# Parity selection and two-centre interference in resonant X-ray scattering from N₂

A nitrogen molecule offers an incoming X-ray photon two equivalent 1s core levels. The scattering amplitudes from the two sites add before they are squared, and the parity of the final state fixes their relative sign. The six problems below build this result and apply it to a model of N₂ at the 1s → π* resonance.

**Conventions and premises**

- Site A lies at $+\mathbf R/2$ and site B at $-\mathbf R/2$, with $\mathbf R=R\,\mathbf n$ and $\mathbf n$ a unit vector.
- The photon goes from wave vector $\mathbf k_1$ and polarisation $\mathbf e_1$ to $\mathbf k_2$ and $\mathbf e_2$. The momentum transfer is $\hbar\mathbf q$ with $\mathbf q=\mathbf k_1-\mathbf k_2$. Polarisations are linear.
- $\Omega$ is the incoming photon energy minus the resonance energy. $\Gamma$ is the half width at half maximum of the core-excited level, as an energy.
- The resonant term of the Kramers–Heisenberg formula is kept. The two core levels have equal energy, and a core hole does not hop between them.
- Each 1s level couples to p functions on its own atom, in the dipole approximation about that atom. Orbitals are frozen during the process.
- Gerade (g) means even and ungerade (u) means odd under inversion through the molecular centre. The ground state is a closed shell, hence gerade.

## Problem 1. Which sign does each site carry?

Let $p_A$ and $p_B$ be p functions of the same orientation on the two atoms. The empty π* orbital is taken as the antibonding combination $(p_A-p_B)/\sqrt2$, with $p$ perpendicular to the axis. An electron is excited from 1s to π*, and an electron from a valence orbital $v$ then fills the core hole. Find the relative sign of the two site amplitudes for gerade and ungerade $v$, leaving out the photon phases.

**Solution.** Inversion swaps the atoms and reverses a p function, so $p_A\to-p_B$ and $p_B\to-p_A$. Therefore

- $p_A-p_B$ goes into itself and is gerade;
- $p_A+p_B$ changes sign and is ungerade.

The π* orbital is thus $\pi_g$. Its coefficients on A and B are $(1,-1)/\sqrt2$, and these enter the absorption step.

The p part of the valence orbital has coefficients $(c,-c)$ if $v$ is gerade and $(c,c)$ if it is ungerade. These enter the emission step. An s function on the same atom adds nothing, because the dipole element between two s functions on one centre vanishes.

The product of absorption and emission coefficients is

$$
v\ \text{gerade}:\ \frac{c}{\sqrt2}(1,\,1),\qquad
v\ \text{ungerade}:\ \frac{c}{\sqrt2}(1,\,-1).
$$

The final state has a hole in $v$ and an electron in $\pi_g$. Its parity is the product of the two orbital parities, which here equals the parity of $v$:

| Hole left in | Final state | Relative sign of sites |
|---|---|---|
| $\sigma_g$ | gerade | + |
| $\sigma_u$ | ungerade | − |
| $\pi_u$ | ungerade | − |

## Problem 2. What do the photon phases add?

Include the photon phases at the two sites. Find the amplitudes and the intensities for fixed $\mathbf R$, and show what remains when $\mathbf q\cdot\mathbf R\to0$.

**Solution.** Absorption at position $\mathbf R_s$ brings the factor $e^{i\mathbf k_1\cdot\mathbf R_s}$, and emission brings $e^{-i\mathbf k_2\cdot\mathbf R_s}$. Together they give $e^{i\mathbf q\cdot\mathbf R_s}$. Both sites lead to the same final state, so their amplitudes add:

$$
F_{g,u}=\frac{d}{\Omega+i\Gamma}\,\frac{c}{\sqrt2}\left(e^{i\mathbf q\cdot\mathbf R/2}\pm e^{-i\mathbf q\cdot\mathbf R/2}\right),
$$

where $d$ collects the dipole factors common to both sites. Hence

$$
F_g=\frac{\sqrt2\,c\,d}{\Omega+i\Gamma}\cos\frac{\mathbf q\cdot\mathbf R}{2},\qquad
F_u=\frac{i\sqrt2\,c\,d}{\Omega+i\Gamma}\sin\frac{\mathbf q\cdot\mathbf R}{2}.
$$

Define the interference factor $S$ as the intensity divided by the sum of the two intensities that the sites would give separately. Then

$$
S_g=2\cos^2\frac{\mathbf q\cdot\mathbf R}{2}=1+\cos(\mathbf q\cdot\mathbf R),\qquad
S_u=2\sin^2\frac{\mathbf q\cdot\mathbf R}{2}=1-\cos(\mathbf q\cdot\mathbf R).
$$

For $\mathbf q\cdot\mathbf R\to0$ these become $S_g=2$ and $S_u=0$. This is the parity selection rule: two dipole steps connect a gerade ground state to gerade final states. A finite momentum transfer along the axis opens the ungerade channel.

## Problem 3. What survives in a gas with equal orientation weights?

Average the interference factors over all directions of $\mathbf n$, assuming first that the dipole factor $|d|^2$ does not depend on orientation.

**Solution.** Let $u$ be the cosine of the angle between $\mathbf q$ and $\mathbf R$. For random orientation $u$ is uniformly distributed between −1 and 1, and the cosine is even in $u$. With $x=qR$,

$$
\langle\cos(\mathbf q\cdot\mathbf R)\rangle=\int_0^1\cos(xu)\,du=\frac{\sin x}{x},
$$

$$
\langle S_{g,u}\rangle=1\pm\frac{\sin(qR)}{qR}.
$$

Expanding the sine for small $x$ gives $\langle S_u\rangle\approx x^2/6$.

## Problem 4. How does the π* resonance weight the orientations?

At the π* resonance the dipole factor does depend on orientation. Take the incoming beam along $+z$ with $\mathbf e_1$ along $x$. Detect photons emitted along $-z$ or $+z$ without polarisation analysis. The final hole is in a σ orbital. Find the properly weighted average.

**Solution.** The two degenerate π* orbitals point along two directions perpendicular to $\mathbf n$. They lead to different final states, so their intensities add. The absorption weight is

$$
1-(\mathbf e_1\cdot\mathbf n)^2=1-n_x^2 .
$$

Filling the core hole from a σ orbital involves a p function along $\mathbf n$. Summed over the polarisations $x$ and $y$, the emission weight is

$$
n_x^2+n_y^2=1-u^2,\qquad u=n_z .
$$

The vector $\mathbf q$ lies along the $z$ axis, so the interference phase depends on $u$ but not on the azimuth. The azimuthal average of $n_x^2$ is $(1-u^2)/2$, and the combined weight becomes

$$
w(u)=(1-u^2)\left[1-\frac{1-u^2}{2}\right]=\frac{1-u^4}{2}.
$$

Since $\int_0^1(1-u^4)\,du=4/5$, the weighted mean of the cosine is

$$
G(x)=\frac54\int_0^1(1-u^4)\cos(xu)\,du .
$$

Repeated integration by parts gives

$$
G(x)=5\left[-\frac{\cos x}{x^2}+\frac{3\sin x}{x^3}+\frac{6\cos x}{x^4}-\frac{6\sin x}{x^5}\right],
\qquad \overline S_{g,u}=1\pm G(x).
$$

For small $x$, expanding the cosine under the integral gives

$$
\overline S_u\approx\frac{5x^2}{42}.
$$

This is 5/7 of the value $x^2/6$ for equal weights. Averaged over the azimuth, the absorption factor $(1+u^2)/2$ grows with $|u|$, while the emission factor $1-u^2$ falls. Their product $(1-u^4)/2$ falls with $|u|$, so the combined weight favours molecules lying across the beam, for which $\mathbf q\cdot\mathbf R$ is small.

## Problem 5. When can vibrations break the selection rule?

Consider a linear model molecule A–B–A with core levels on the two end atoms, and set $\mathbf q=0$. Keep its antisymmetric stretch, with quantum $w$, as the one vibrational mode. A core hole on one end pulls the mode one way, and a hole on the other end pulls it the opposite way:

$$
h_\pm=w\,a^\dagger a\pm g\,(a+a^\dagger).
$$

The ground and final electronic states have the undisplaced oscillator, and the molecule starts in its level $|0\rangle$. Energies are measured from the core-excited level at the undisplaced geometry, with zero-point energy removed. Relate the ungerade intensity to the duration of the scattering.

**Solution.** *Duration.* Write $z=\Omega+i\Gamma$. The resonance denominator is a time integral:

$$
\frac1z=-\frac i\hbar\int_0^\infty e^{i\Omega t/\hbar}\,e^{-\Gamma t/\hbar}\,dt .
$$

Define the scattering duration as the magnitude of the integral:

$$
\tau=\frac{\hbar}{\sqrt{\Omega^2+\Gamma^2}} .
$$

*Parity.* The operator $(-1)^{a^\dagger a}$ turns $h_+$ into $h_-$. The site amplitudes into vibrational level $m$ therefore obey

$$
\langle m|(z-h_-)^{-1}|0\rangle=(-1)^m\langle m|(z-h_+)^{-1}|0\rangle .
$$

Adding them with the sign + leaves even $m$, and adding them with the sign − leaves odd $m$. An electronically ungerade final state is now reached together with an odd number of vibrational quanta. The total parity stays even.

*Quenching.* Tune below the resonance and use the identity

$$
\frac1{z-h}=\frac1z+\frac h{z^2}+\frac{h^2}{z^3}+\frac{1}{z-h}\,\frac{h^3}{z^3},\qquad h=h_+ .
$$

Because $h|0\rangle=g|1\rangle$, the leading even part is $|0\rangle/z$ and the leading odd part is $g|1\rangle/z^2$. The spectrum of $h$ is bounded below by $-g^2/w$, so the last term is of order $|z|^{-4}$ as $\Omega\to-\infty$. For equal electronic strengths, the intensity ratio summed over vibrational levels tends to

$$
\frac{I_u}{I_g}\to\frac{g^2}{\Omega^2+\Gamma^2}=\left(\frac{g\tau}{\hbar}\right)^2 .
$$

The symmetry-breaking motion needs time to develop, and detuning removes that time.

*Numbers.* Assume $w$ = 0.3 eV, $g$ = 0.15 eV and $\Gamma$ = 0.1 eV for the model molecule. The full ratio follows from inverting the matrix $z-h$ with twelve oscillator levels:

| $\Omega$ (eV) | $\tau$ (fs) | $I_u/I_g$, matrix | $(g\tau/\hbar)^2$ |
|---|---|---|---|
| 0 | 6.58 | 0.354 | — |
| −1 | 0.655 | 0.0138 | 0.0223 |
| −3 | 0.219 | 0.00208 | 0.00250 |
| −10 | 0.0658 | 2.12 × 10⁻⁴ | 2.25 × 10⁻⁴ |

The last column is left empty at resonance because the limiting formula was derived for large detuning.

## Problem 6. What does this give for N₂ at the π* resonance?

Apply the results to randomly oriented N₂ in the geometry of Problem 4. Assume a bond length of 1.1 Å, a resonance energy of 400 eV and an energy loss of 10 eV for both a $\sigma_g$ and a $\sigma_u$ hole. The model takes both σ orbitals as occupied and as having p weight along the axis. Evaluate the photon phases at this one bond length.

(a) Can a vibration open the ungerade channel?
(b) How large are the interference factors in forward and backward scattering?
(c) What does detuning change?

**Solution.** **(a)** A linear molecule with $N$ atoms has $3N-5$ vibrational modes. For $N=2$ there is one, the bond stretch. Inversion swaps the atoms but leaves the bond length unchanged, so this mode is gerade. The core-excited state has the same potential curve whichever atom carries the hole, and thus $h_A=h_B=h$.

Both sites then share the vibrational amplitude $\langle m|(z-h)^{-1}|0\rangle$, where $|0\rangle$ is the initial level and $m$ labels the final ones. Summed over a complete set of final levels, its square is

$$
\sum_m\left|\langle m|(z-h)^{-1}|0\rangle\right|^2=\langle0|(z^*-h)^{-1}(z-h)^{-1}|0\rangle ,
$$

which is the same for the gerade and ungerade channels. The mechanism of Problem 5 is absent. In this model the ungerade channel is opened by the photon phase.

**(b)** With $k=E/(\hbar c)$ for each photon, the momentum transfer is $q=k_1-k_2$ forward and $q=k_1+k_2$ backward. The weighted factors of Problem 4 can be written as

$$
\overline S_u=\frac52\int_0^1(1-u^4)\sin^2\frac{xu}{2}\,du,\qquad \overline S_g=2-\overline S_u .
$$

| Direction | $q$ (1/Å) | $x=qR$ | $\overline S_g$ | $\overline S_u$ | $\overline S_u/\overline S_g$ |
|---|---|---|---|---|---|
| forward | 0.00507 | 0.00557 | 2.00 | 3.70 × 10⁻⁶ | 1.85 × 10⁻⁶ |
| backward | 0.400 | 0.440 | 1.98 | 0.0229 | 0.0116 |

With equal orientation weights, the backward ratio would be 0.0163. The combined absorption and emission weight of Problem 4 lowers it to 0.0116.

These are ratios of interference factors. The ratio of line intensities also contains the squared p coefficients $c^2$ of the two σ orbitals.

**(c)** The denominator and the vibrational sum cancel from the ratio, so at fixed $q$ the detuning has no effect on it. At fixed angle and energy loss, detuning acts through the photon wave vectors. Tuning 10 eV below the resonance changes the backward ratio from 0.0116 to 0.0110. In the A–B–A model of Problem 5, the same detuning takes $I_u/I_g$ from 0.354 to 2.12 × 10⁻⁴.

The two routes to an ungerade final state therefore respond to different controls. The vibronic route, which needs an ungerade mode, closes as $\tau$ shortens. The two-centre route closes as $qR$ goes to zero, and it is the one present in the N₂ model.

Detuning below the resonance, $-\Omega$, is varied for both routes: the vibronic ratio $I_u/I_g$ of the A–B–A model at $\mathbf q=0$, with $w$ = 0.3 eV, $g$ = 0.15 eV and $\Gamma$ = 0.1 eV, and the backward ratio $\overline S_u/\overline S_g$ of N₂, with a bond length of 1.1 Å, a resonance energy of 400 eV and an energy loss of 10 eV. The vibronic ratio drops below the two-centre ratio between 1 and 3 eV and keeps falling, while the two-centre ratio stays almost level.

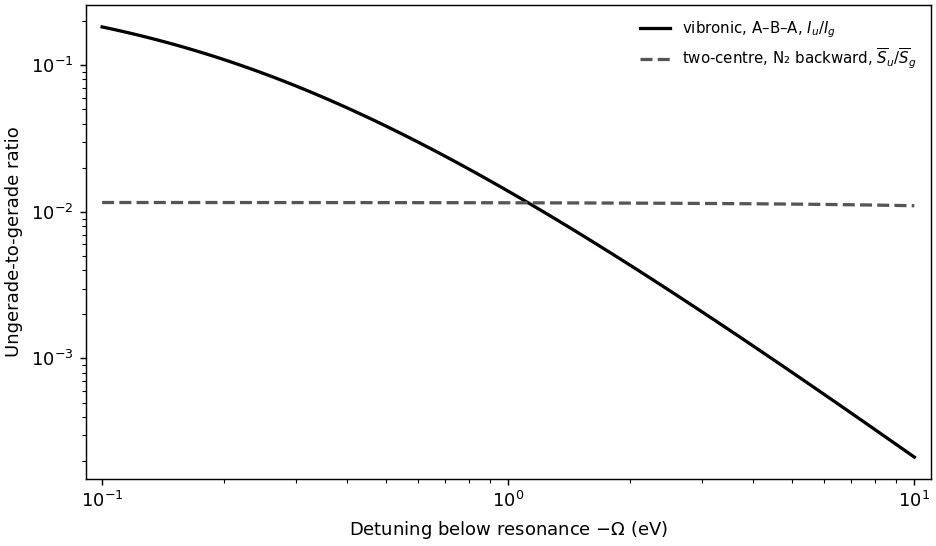

